\section*{How stripe width scales in a perpendicular film}

Equal, straight stripes of width $w$, magnetized alternately up and down, fill a laterally infinite film of thickness $t$ in zero applied field. The magnetization stays perpendicular, with net magnitude $M_s$. The walls have zero width and energy $\sigma$ per wall area. SI units are used.

\subsection*{1. Count the groups}

The inputs $\sigma$, $\mu_0M_s^2$ and $t$ contain two independent dimensions, energy and length. Define
\begin{equation}
\ell=\frac{\sigma}{\mu_0M_s^2},\qquad \lambda=\frac{\ell}{t},\qquad x=\frac{\pi t}{w}.
\end{equation}
Hence $w/t$ depends on $\lambda$ alone.

\textbf{Predict:} does a larger $\lambda$ widen or narrow the stripes?

\subsection*{2. Build the energy}

The surface charge is a square wave with amplitudes $a_n=4M_s/(n\pi)$ and wavenumbers $k_n=n\pi/w$, $n$ odd. Opposite charges on the two faces give each harmonic the energy $\mu_0a_n^2(1-e^{-k_nt})/(4k_n)$ per film area. Walls add $\sigma t/w$. Dividing the total by $\mu_0M_s^2t$ gives
\begin{equation}
e(x)=\frac{\lambda x}{\pi}+\frac{4}{\pi^2x}\sum_{n\ \mathrm{odd}}\frac{1-e^{-nx}}{n^3}.
\label{energy}
\end{equation}
Call the sum $S(x)$. It obeys $S(0)=0$ and $S''=-\frac12\ln\coth(x/2)$. Therefore $e'(x)=(\lambda-G)/\pi$, where
\begin{equation}
G(x)=\frac{4(S-xS')}{\pi x^2}=\frac{2}{\pi}\int_0^1u\,\ln\coth\frac{xu}{2}\,du .
\label{G}
\end{equation}
The integrand falls as $x$ grows, so $G$ falls from infinity to zero. Each $\lambda>0$ thus has one stationary point, $G(x)=\lambda$, and it is a minimum. A larger $\lambda$ means a smaller $x$: at fixed $t$ the stripes widen.

\subsection*{3. Thin limit: $t\ll w$}

\textbf{Predict:} $\ln\coth(z/2)=\ln(2/z)+z^2/12+\cdots$ for small $z$. What does a logarithm in $G$ do to $w$?

Integrating (\ref{G}) term by term gives
\begin{equation}
\pi\lambda=\ln\frac{2w}{\pi t}+\frac12+\frac{\pi^2t^2}{24w^2}+\cdots .
\end{equation}
Inverting the logarithm yields
\begin{equation}
w_0=\frac{\pi}{2}\,e^{-1/2}\,t\,\exp\left(\frac{\pi\sigma}{\mu_0M_s^2t}\right),
\qquad
w=w_0\left[1-\frac{e}{6}\,e^{-2\pi\lambda}+\cdots\right].
\label{thin}
\end{equation}
Integrating $e'$ from $x=0$ shows that the energy gained over the uniform state is, to leading order, $\mu_0M_s^2t^2/(\pi w_0)$ per film area. It shrinks exponentially with $\lambda$.

\subsection*{4. Thick limit: $t\gg w$}

\textbf{Predict:} which power of $t$ replaces the exponential?

For large $x$, extend the integral to infinity and subtract its tail:
\begin{equation}
\lambda=\frac{7\zeta(3)}{2\pi x^2}\left[1-\frac{8(1+x)e^{-x}}{7\zeta(3)}+\cdots\right].
\end{equation}
With $w_K=\sqrt{2\pi^3\ell t/[7\zeta(3)]}$ and $x_K=\pi t/w_K$,
\begin{equation}
w=w_K\left[1+\frac{4(1+x_K)e^{-x_K}}{7\zeta(3)}+\cdots\right].
\end{equation}

The leading local exponents, with the other two parameters held fixed, are:

\begin{center}
\begin{tabular}{lcc}
Derivative & small $\lambda$ & large $\lambda$\\ \hline
$\partial\ln w/\partial\ln\sigma$ & $1/2$ & $\pi\lambda$\\
$\partial\ln w/\partial\ln M_s$ & $-1$ & $-2\pi\lambda$\\
$\partial\ln w/\partial\ln t$ & $1/2$ & $1-\pi\lambda$
\end{tabular}
\end{center}

\subsection*{5. Find the crossover}

\textbf{Predict:} the last row changes sign. What happens to $w(t)$?

At fixed $\ell$, $w/\ell=\pi/(xG)$ diverges in both limits, so the width has a minimum. Numerical minimization places it at $t=3.82\,\ell$, where $w=7.52\,\ell$. Taking this point as the crossover gives $\lambda_c=0.262$, or equivalently
\begin{equation}
t_c=\frac{\ell}{\lambda_c},\qquad
\sigma_c=\lambda_c\mu_0M_s^2t,\qquad
M_c=\sqrt{\frac{\sigma}{\lambda_c\mu_0t}} .
\end{equation}
The exponential side is $t<t_c$, $\sigma>\sigma_c$ or $M_s<M_c$.

Step 5, finding the crossover, is drawn here as $w/\ell$ against $t/\ell$ at fixed $\ell$, with the full result from $G(x)=\lambda$ beside the leading limits $w_0$ and $w_K$. The full width follows $w_0$ in thin films and $w_K$ in thick ones, and passes through its minimum at the marked $t_c=3.82\,\ell$.

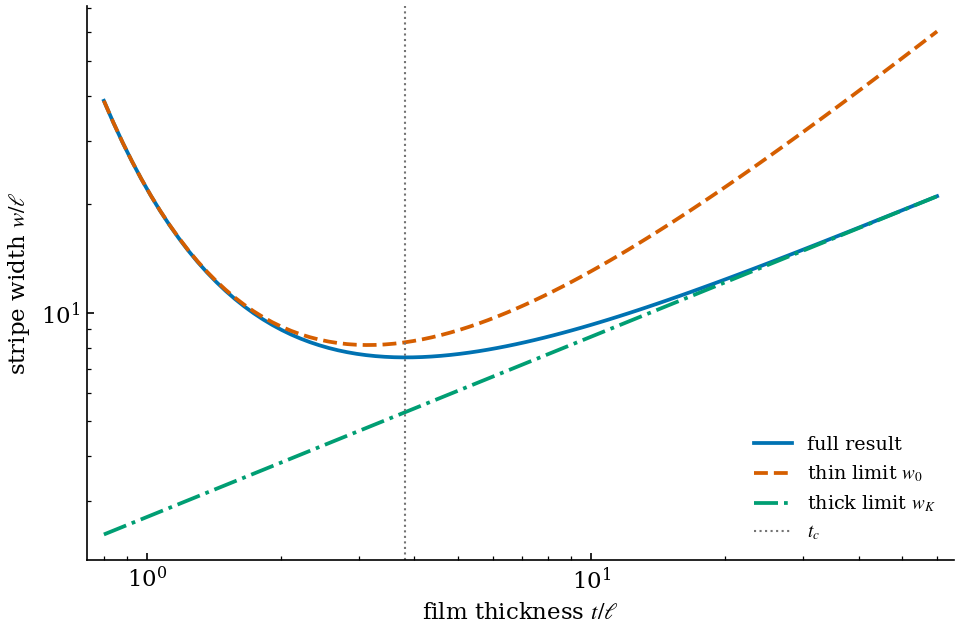

\subsection*{6. Approach compensation in a GdCo model}

In a ferrimagnet $M_s$ is the difference between opposed sublattice magnetizations and vanishes at compensation. Consider a model GdCo film with $t=50$ nm, an assumed $\sigma=0.001$ J\,m$^{-2}$ independent of $M_s$, and three assumed values of $M_s$. Here $M_c=246$ kA/m, so every row is on the exponential side.

\begin{center}
\begin{tabular}{ccc}
$M_s$ (kA/m) & $\pi\lambda$ & $w_0$ ($\mu$m)\\ \hline
200 & 1.25 & 0.166\\
100 & 5 & 7.07\\
80 & 7.81 & 118
\end{tabular}
\end{center}

In the first row the correction in (\ref{thin}) lowers $w_0$ by 3.7\%, to 0.160 $\mu$m; minimizing (\ref{energy}) numerically gives 0.160 $\mu$m. In the second row the exponent $\partial\ln w_0/\partial\ln M_s$ is $-10$.

\textbf{Predict:} when does the stripe width outgrow an element of lateral size $L$?

Setting $w_0=L$ gives
\begin{equation}
M_L=\left[\frac{\pi\sigma}{\mu_0t\left(\ln\frac{2L}{\pi t}+\frac12\right)}\right]^{1/2}.
\end{equation}
For $L=100$ $\mu$m, $M_L=80.8$ kA/m. With an assumed linear law $M_s=b|T-T_{\mathrm{comp}}|$ and $b=2000$ A\,m$^{-1}$\,K$^{-1}$, the infinite-film width exceeds $L$ within 40.4 K of the compensation temperature $T_{\mathrm{comp}}$. This size comparison defines the single-domain regime here; edge fields of the element are not included.

Thinning acts in the same direction: at fixed $\sigma$ and $M_s>0$, $w_0\to\infty$ as $t\to0$, so the width passes any fixed $L$.